Limits and scaling of the Zernike-Prins relation: bond counting in tetrahedral amorphous carbon

1. Premises and relations

Consider a model hard-mask film of tetrahedral amorphous carbon: isotropic, homogeneous, and made of N identical scatterers at number density ρ. Around an average atom, the shell between r and r + dr holds 4πρr²g(r)dr atoms. For Q > 0 define S(Q) = ⟨|Σ exp(iQ·r_j)|²⟩/N, with the forward peak at Q = 0 left out.

The terms of the double sum that pair an atom with itself give 1. The others give ρ∫g exp(iQ·r)d³r, where g may be replaced by g − 1 because a constant contributes to the forward peak alone. Averaging exp(iQ·r) over directions gives sin(Qr)/(Qr), so

S(Q) − 1 = 4πρ ∫₀^∞ r²[g(r) − 1] sin(Qr)/(Qr) dr.

With G(r) = 4πρr[g(r) − 1], this says that Q[S − 1] is the sine transform of G. Its inverse is

G(r) = (2/π) ∫₀^∞ Q[S(Q) − 1] sin(Qr) dQ.

The coordination number is n = ∫4πρr²g dr = ∫[rG + 4πρr²]dr over the first shell.

2. Dimensional analysis

Let r₁ be the mean bond length. Then S depends on Qr₁, on ρr₁³ and on the shape of g as a function of r/r₁. Stretch all distances by λ, so that ρ becomes ρ/λ³. The new functions are S(λQ) and G(r/λ)/λ², while n and all bond angles stay the same. Peak positions in Q therefore scale as 1/λ.

The model's assumed mass density is 3.0 g/cm³. With an atomic mass of 12.011 amu, ρ = 0.150 Å⁻³.

3. Small Q and the role of density

Expanding sin(Qr)/(Qr) = 1 − Q²r²/6 + … gives

S(Q) = 1 + M₂ − Q²M₄/6 + …, M_k = 4πρ∫r^k[g − 1]dr,

provided these moments and the next one, M₆, are finite.

Suppose g = 0 below a closest distance d, assumed to be 1.2 Å. There G = −4πρr, so the initial slope of G gives the density. This empty core contributes to S − 1 the amount

−(4π/3)ρd³[1 − Q²d²/10 + …].

The correction equals the leading term at Qd = √10, which marks the end of the core's small-Q regime.

At fixed g, S − 1 is proportional to ρ. If g were 1 everywhere beyond d, S(0) would fall from 1 at low density to zero at ρ = 3/(4πd³) = 0.138 Å⁻³. The model is denser than that. Since S cannot be negative, the region beyond d must add at least 0.089 to S(0).

4. Large Q: bond-length spread

Let a fraction x of the atoms be sp3 with four neighbours and the rest sp2 with three. Then n₁ = 4x + 3(1 − x) = 3 + x. For an assumed x = 0.75, n₁ = 3.75.

Describe the first shell by T(r) = 4πρrg(r), using two Gaussians of assumed standard deviation σ = 0.06 Å. They are centred at assumed bond lengths of 1.44 Å and 1.54 Å, a distance Δ apart. The longer bond has an assumed share p = 0.8 of the area of T. Because n₁ = ∫rT dr, the area is n₁/r₁, where r₁ = 1.52 Å is the area-weighted mean length.

In the sine transform, the two lengths interfere with amplitude

B(Q) = √[1 − 4p(1 − p) sin²(QΔ/2)].

For small QΔ, B ≈ 1 − p(1 − p)Q²Δ²/2. This has the same form as Gaussian damping, so to order Q² the pair acts as one peak of variance s² = σ² + p(1 − p)Δ², giving s = 0.0721 Å. At QΔ = π, B reaches its first minimum, |2p − 1| = 0.600. Beyond it B oscillates between this value and 1.

From here on, the model replaces the pair by one Gaussian with mean r₁ and standard deviation s. A fraction 4.5 × 10⁻⁶ of its area lies below d and was set to zero in section 3. Extending the r integral to −∞ gives the shell's part of S:

n₁ [sin(Qr₁)/(Qr₁)] exp(−Q²s²/2).

For Qs ≪ 1 the damping factor is 1 − Q²s²/2. For Qs ≫ 1 the oscillation is exponentially suppressed. The exponent reaches one half at Qs = 1.

5. Finite Q range and finite counting window

Stop the inversion at Q_m. At r = r₁, the shell's part becomes

(2/π)(n₁/r₁) ∫₀^{Q_m} sin²(Qr₁) exp(−Q²s²/2) dQ.

Write sin² as [1 − cos(2Qr₁)]/2 and drop the cosine. Its integral is at most 1/(2r₁) in magnitude, because the Gaussian factor falls steadily from 1. The peak height relative to the untruncated peak is then

E(u) = erf(u/√2), u = Q_m s.

The same function governs counting. With untruncated data and a window from r₁ − w to r₁ + w, the count ∫rT dr is n₁E(w/s), since the part of r odd about r₁ cancels. The two limits are

small u: E ≈ √(2/π) u(1 − u²/6)
large u: E ≈ 1 − √(2/π) exp(−u²/2)/u.

The leading forms √(2/π)u and 1 meet at u = √(π/2).

Q_m is varied in the plot of the relative peak height E, with s fixed at 0.0721 Å; the two leading forms are drawn up to and beyond the point where they meet. E follows the rising form at small Q_m and levels off towards 1 at large Q_m. At the crossover, Q_m = 17.4 Å⁻¹, the full result is 0.790, well below the value 1 shared by the leading forms.

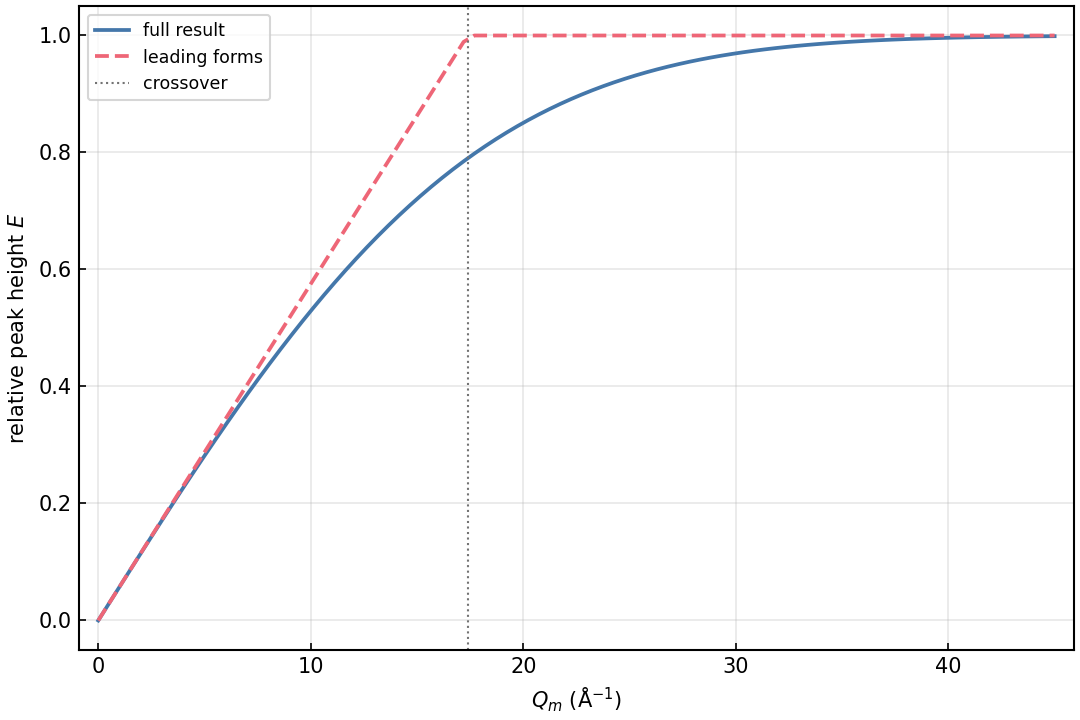

For Q_m = 20 Å⁻¹, the relative height is 0.851, and the dropped cosine changes it by a fraction of at most 0.022. A relative height of 0.99 requires Q_m = 35.7 Å⁻¹. For w = 0.25 Å, the window captures a fraction 0.99947 of the shell.

A wider window captures more of the peak but is more sensitive to density. At fixed G, an error δρ in the density used for counting changes n by

δn = 8πr₁²w[1 + w²/(3r₁²)]δρ.

For small w/r₁ this grows as w, and for large w/r₁ (with w still below r₁) the correction adds a w³ part. A density set too high by a fraction 0.03 raises n by 0.0661. Since n₁ = 3 + x, the inferred sp3 fraction rises by the same amount.

6. Bond angle

Two equal bonds r₁ enclosing an angle θ have their ends r₂ = 2r₁ sin(θ/2) apart. With t = r₂/r₁, the limits are

small t: θ ≈ t + t³/24
t near 2: θ ≈ π − 2y − y³/12, y = √(2 − t).

The second follows from the identity π − θ = 4 arcsin(y/2). The leading forms t and π − 2y differ by (1 − y)² + π − 3, so they never meet. They come closest at t = 1, where θ = 60°, which serves as the crossover.

An assumed second-neighbour distance of 2.50 Å gives t = 1.64, on the large-t side. The leading form gives 111.7°, the corrected form 110.7°, and the full relation θ = 110.6°.

Differentiation at fixed r₁ gives δθ = 2 tan(θ/2) δr₂/r₂, in radians. An error of 0.01 Å in r₂ therefore shifts θ by 0.66°.

7. Where the crossovers lie in the model

Empty core, Qd = √10: Q = 2.64 Å⁻¹
Shell damping, Qs = 1: Q = 13.9 Å⁻¹
Peak height, Q_m s = √(π/2): Q_m = 17.4 Å⁻¹
Two bond lengths, QΔ = π: Q = 31.4 Å⁻¹
Counting window, w/s = √(π/2): w = 0.0904 Å
Bond angle, r₂/r₁ = 1: r₂ = 1.52 Å

The chosen Q_m lies above the peak-height crossover but below the first minimum of B. In this model the data therefore reach the regime where the shell's own width limits the peak height.